# Truncation in density-matrix purification: the assumption of a known gap

## Setup

Purification builds the projector on the occupied orbitals from matrix products, and small elements are dropped after each step to keep the matrices sparse.

Let $H$ be a real symmetric Hamiltonian in an orthonormal basis, with $N$ doubly occupied orbitals. Its gap $\Delta$ is centred on $\mu$, and its spectrum lies within $\mu\pm W/2$, with $0<\Delta<W$. Norms are spectral norms, and arithmetic is taken to be free of rounding. We use the McWeeny iteration

$$X_0=\frac{I}{2}-\frac{H-\mu I}{W},\qquad Y_i=X_i+E_i,\qquad X_{i+1}=3Y_i^2-2Y_i^3 .$$

The symmetric matrix $E_i$ cancels the dropped elements. A run of $n\ge1$ steps returns $Y_n$ and contains $n+1$ truncations.

For an eigenvalue $x$, write $z=2x-1$, so that occupied states have $z>0$. A polynomial step keeps the eigenvectors and maps $z$ to

$$p(z)=\tfrac12\left(3z-z^3\right).$$

This function is odd, rises on $[0,1]$ to its maximum $p(1)=1$, and is positive and concave for $0<z<\sqrt3$.

We say that $X_i$ has gap $\xi_i$ if $N$ eigenvalues have $z\ge\xi_i$ and the rest have $z\le-\xi_i$. On the $x$ axis the interval between the two groups has width $\xi_i$, and $\xi_0=\Delta/W$.

Let $P_i$ be the occupied projector of $X_i$, and $P_{n+1}$ that of $Y_n$. Then $P_0$ is the ground-state projector of $H$, and the subspace error is $\Theta=\|P_{n+1}-P_0\|$. The target is $\Theta\le\varepsilon$, with $0<\varepsilon<1/2$.

## The threshold rule

By Weyl's inequality, $E_i$ shifts each $z$ by at most $2\|E_i\|$. If $\|E_i\|$ is below both $\xi_i/2$ and $1/4$, no $z$ changes sign in the truncation or in the following polynomial step. Hence $P_{i+1}$ is the occupied projector of $Y_i$.

The occupied eigenvalues of $X_i$ and the empty eigenvalues of $Y_i$ are at least $\xi_i-\|E_i\|$ apart. The Davis–Kahan $\sin\theta$ theorem then gives

$$\|P_{i+1}-P_i\|\le\frac{\|E_i\|}{\xi_i-\|E_i\|}.\tag{1}$$

Choose the thresholds

$$\|E_i\|\le\gamma\,\xi_i,\qquad \gamma=\frac{g}{1+g},\qquad g=\frac{\varepsilon}{n+1}.\tag{2}$$

Since $\gamma<1/4$, both conditions on $\|E_i\|$ are met. Each of the $n+1$ rotations is at most $g$, and the triangle inequality gives $\Theta\le\varepsilon$.

For the band energy, put $P=P_{n+1}$ and $Q_0=I-P_0$. Because $H$ commutes with $P_0$, the error caused by the rotation is

$$\delta U=2\,\mathrm{Tr}[H(P-P_0)]=2\,\mathrm{Tr}[Q_0HQ_0P]-2\,\mathrm{Tr}[P_0HP_0(I-P)].$$

The projectors have equal rank, so $\mathrm{Tr}[Q_0P]=\mathrm{Tr}[P_0(I-P)]=\sum_k\sin^2\theta_k$. Here the $\theta_k$ are the $N$ principal angles between the subspaces, and the largest sine is $\Theta$. Every empty level lies above every occupied level, by at most $W$, so

$$0\le\delta U\le2NW\Theta^2 .\tag{3}$$

## Where the assumption enters

The step from (1) and (2) to a rotation of at most $g$ cancels $\xi_i$ in the threshold against $\xi_i$ in the denominator. The denominator contains the gap of the computed iterate, which carries all earlier truncations. To fix the thresholds before the run, we take the gaps from the untruncated recursion

$$\xi_{i+1}=p(\xi_i).\tag{4}$$

The cancellation then assumes that **earlier truncations have not narrowed the gap**.

Condition (2) does not ensure this. The perturbation $E_i=-\gamma\xi_i(2P_i-I)$ satisfies it and moves both band edges inward, narrowing the gap by $2\gamma\xi_i$.

From here on, $\xi_i$ denotes the planned gap from (4), and $y_i$ denotes a gap that the computed iterate is guaranteed to have.

## The first correction

The eigenvalues of $X_i$ satisfy $y_i\le|z|\le1$. After truncation they satisfy

$$y_i-2\gamma\xi_i\le|z|\le1+2\gamma\xi_i .$$

The next section proves that the lower end stays positive. A concave function takes its minimum over an interval at an end point, so

$$y_0=\xi_0,\qquad y_{i+1}=\min\{p(y_i-2\gamma\xi_i),\;p(1+2\gamma\xi_i)\}.\tag{5}$$

Using $y_i$ as the gap in (1) replaces the guarantee $\Theta\le\varepsilon$ by

$$\Theta\le B=\sum_{i=0}^{n}\frac{\gamma\xi_i}{y_i-\gamma\xi_i}.\tag{6}$$

Now expand in $\gamma$ at fixed $n$ and $\xi_0$. The second entry in (5) is $1-O(\gamma^2)$, while the first tends to $\xi_{i+1}<1$. For small $\gamma$ the first entry is therefore the minimum. Substitute

$$y_i=\xi_i(1-2\gamma s_i)+O(\gamma^2)$$

and compare the terms linear in $\gamma$:

$$s_0=0,\qquad s_{i+1}=\kappa_i(s_i+1),\qquad \kappa_i=\frac{\xi_i\,p'(\xi_i)}{p(\xi_i)}=\frac{3(1-\xi_i^2)}{3-\xi_i^2}.\tag{7}$$

Each truncation adds one unit to the relative gap loss, and the next polynomial step passes on the fraction $\kappa_i$ of the total. This fraction tends to 1 for a small gap and to 0 as the gap approaches 1. Losses thus accumulate in the early steps and are removed in the late ones.

Since $\gamma/(1-\gamma)=g$, term $i$ of (6) becomes

$$\frac{g}{1-2gs_i}+O(g^3)=g+2g^2s_i+O(g^3).$$

Summing gives the corrected guarantee:

$$\boxed{B=\varepsilon\,(1+C\varepsilon)+O(\varepsilon^3),\qquad C=\frac{2}{(n+1)^2}\sum_{i=0}^{n}s_i .}\tag{8}$$

Because $0<\kappa_i<1$, we have $0<s_i<i$ for $i\ge1$, and hence $0<C<n/(n+1)$. The first relative correction is smaller than $\varepsilon$ for any initial gap. By (3), the energy bound acquires the factor $1+2C\varepsilon$ at this order, so it remains of second order in $\varepsilon$.

Equation (8) corrects an upper bound and does not predict the error of a particular run. For example, the gap-narrowing perturbation above commutes with $X_i$ and rotates nothing.

## A threshold that holds to all orders

Take any $\gamma>0$ with $2(n+1)\gamma<1$, which includes the choice (2). We prove by induction that

$$y_i\ge(1-2i\gamma)\,\xi_i .$$

The claim holds for $i=0$. For the step, put $\lambda=1-2(i+1)\gamma$, which lies between 0 and 1 for $i\le n$, and check both entries of (5):

- **First entry.** The hypothesis gives $y_i-2\gamma\xi_i\ge\lambda\xi_i>0$. Since $p$ rises on $[0,1]$ and $p(\lambda\xi)-\lambda p(\xi)=\tfrac12\lambda(1-\lambda^2)\xi^3\ge0$, this entry is at least $\lambda\xi_{i+1}$.
- **Second entry.** With $u=2\gamma\xi_i<1/2$, we have $p(1+u)=1-\tfrac12(3u^2+u^3)\ge1-u\ge\lambda$, which exceeds $\lambda\xi_{i+1}$.

Insert the result in (6). The midpoint value of a convex function does not exceed its mean over the interval, so

$$B\le\sum_{i=0}^{n}\frac{\gamma}{1-(2i+1)\gamma}\le\int_0^{n+1}\frac{\gamma\,dt}{1-2\gamma t}=-\tfrac12\ln[1-2(n+1)\gamma]\equiv L .\tag{9}$$

Solving $L=\varepsilon$ gives a rule that guarantees $\Theta\le\varepsilon$ with the planned gaps:

$$\|E_i\|\le\gamma_*\xi_i,\qquad \gamma_*=\frac{1-e^{-2\varepsilon}}{2(n+1)}.\tag{10}$$

## Size in a model anatase slab

The compiled lattice constants of anatase TiO₂ are $a$ = 3.7845 Å and $c$ = 9.5143 Å (Horn 1972). Take a slab of 4 cells along $c$, which is 3.81 nm thick.

The electronic parameters are assumed, so the results belong to the model and not to the material. We assume 48 occupied orbitals per cell and a spectral range $W$ = 40 eV. In one variant the surfaces add no gap states, and the assumed gap is 3.0 eV. In the other, an empty surface band leaves an assumed gap of 0.6 eV.

The target is $\varepsilon$ = 0.001. The number of steps is the smallest $n$ for which $(1-\xi_n)/2$ is below 1 × 10⁻⁶.

| Quantity | No gap states | Surface band |
|---|---|---|
| Initial gap $\xi_0$ | 0.0750 | 0.0150 |
| Steps $n$ | 10 | 14 |
| Largest $s_i$ | 4.31 | 7.64 |
| Largest relative gap loss $2\gamma s_i$ (%) | 0.0784 | 0.102 |
| Coefficient $C$ | 0.373 | 0.496 |
| First correction $C\varepsilon$ (%) | 0.0373 | 0.0496 |
| $B/\varepsilon-1$ from (5) and (6) (%) | 0.0373 | 0.0497 |
| Ceiling $L/\varepsilon-1$ from (9) (%) | 0.0910 | 0.0935 |
| Threshold reduction $1-\gamma_*/\gamma$ (%) | 0.0909 | 0.0933 |

In both variants the first correction reproduces the excess $B-\varepsilon$ to better than one percent of that excess. With the surface band the initial gap is smaller, and both the largest $s_i$ and $C$ are larger.

The gap loss $s_i$ from (7), plotted against the step $i$, first follows the upper bound $s_i=i$, then peaks and falls almost to zero as the planned gap approaches 1. Without gap states ($\xi_0$ = 0.0750) it turns at 4.31, while with the surface band ($\xi_0$ = 0.0150) it accumulates for more steps and reaches 7.64.

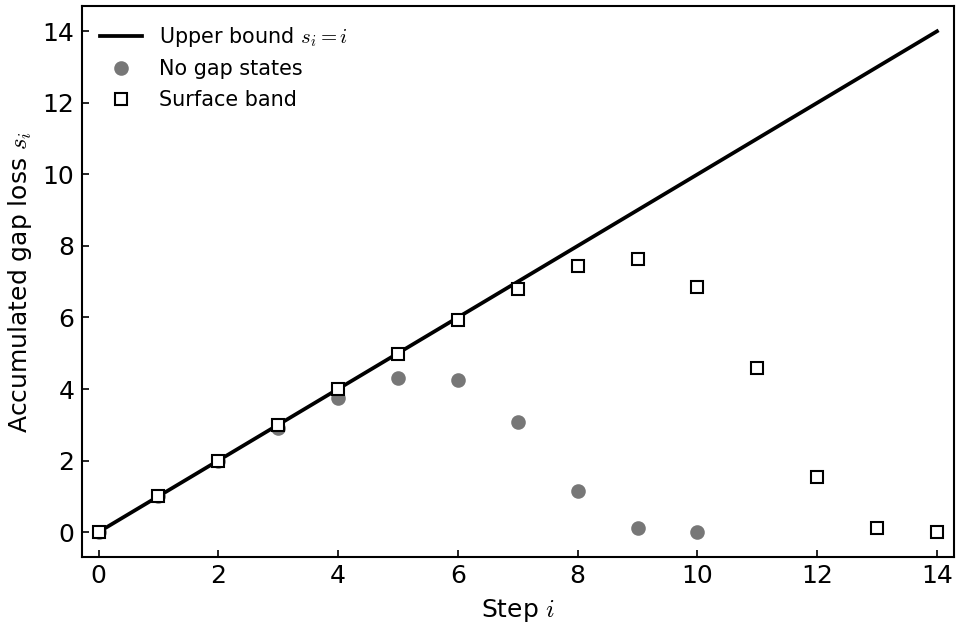

With $\Theta=\varepsilon$, the energy bound (3) per unit slab area is 107 meV/nm². Allowing for the gap loss raises it by 0.0800 meV/nm² without gap states and by 0.106 meV/nm² with the surface band. Lowering the thresholds by the percentages in the last row of the table restores $\Theta\le\varepsilon$, and with it the original energy bound, without assuming that truncation leaves the gaps unchanged.